Confining electrons across a thin metal film splits their energies into subbands. Subband $j$ starts at a bottom $\varepsilon_j$ and extends upward through free motion along the film. To see how many are occupied, model the film as a square well of fixed depth, with electrons neutralizing a uniform background of density $n_0$ and thickness $d$. Filling $N$ subbands gives, in atomic units,

$$E_F^{(N)}=\frac1N\Big(\pi n_0d+\sum_{j=1}^{N}\varepsilon_j\Big).$$

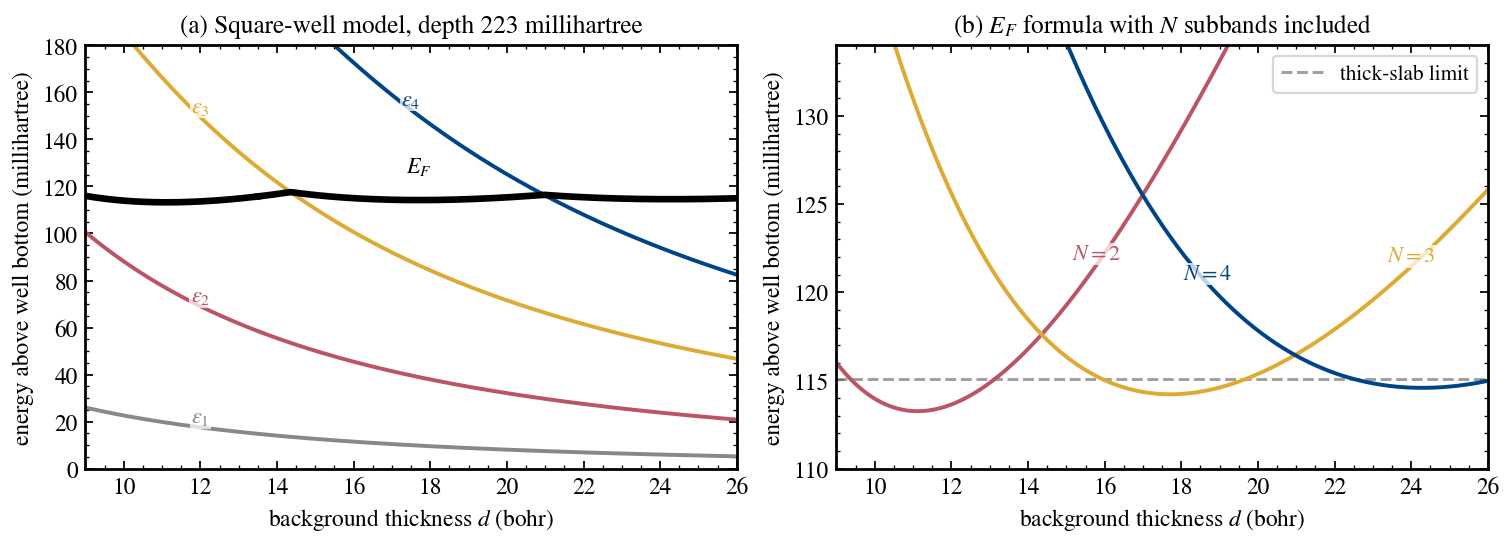

In (b), each $N$ is right where its curve is the lowest. Including one more subband averages its bottom into the previous result:

$$E_F^{(N+1)}=\frac{N E_F^{(N)}+\varepsilon_{N+1}}{N+1}.$$

This lowers the Fermi level only if the new bottom lies below the old level. Each handover along the lower edge of (b) therefore occurs at the thickness where a new bottom meets the black line in (a).

At $d=17$ bohr, $N=2$ and $N=4$ agree, near 125 millihartree, yet both fail. Panel (a) puts $\varepsilon_3$ near 92 and $\varepsilon_4$ near 159. Two subbands would leave the third empty below the Fermi level; four would give the fourth a negative population. The yellow curve in (b) passes between these two bottoms, so three subbands fit.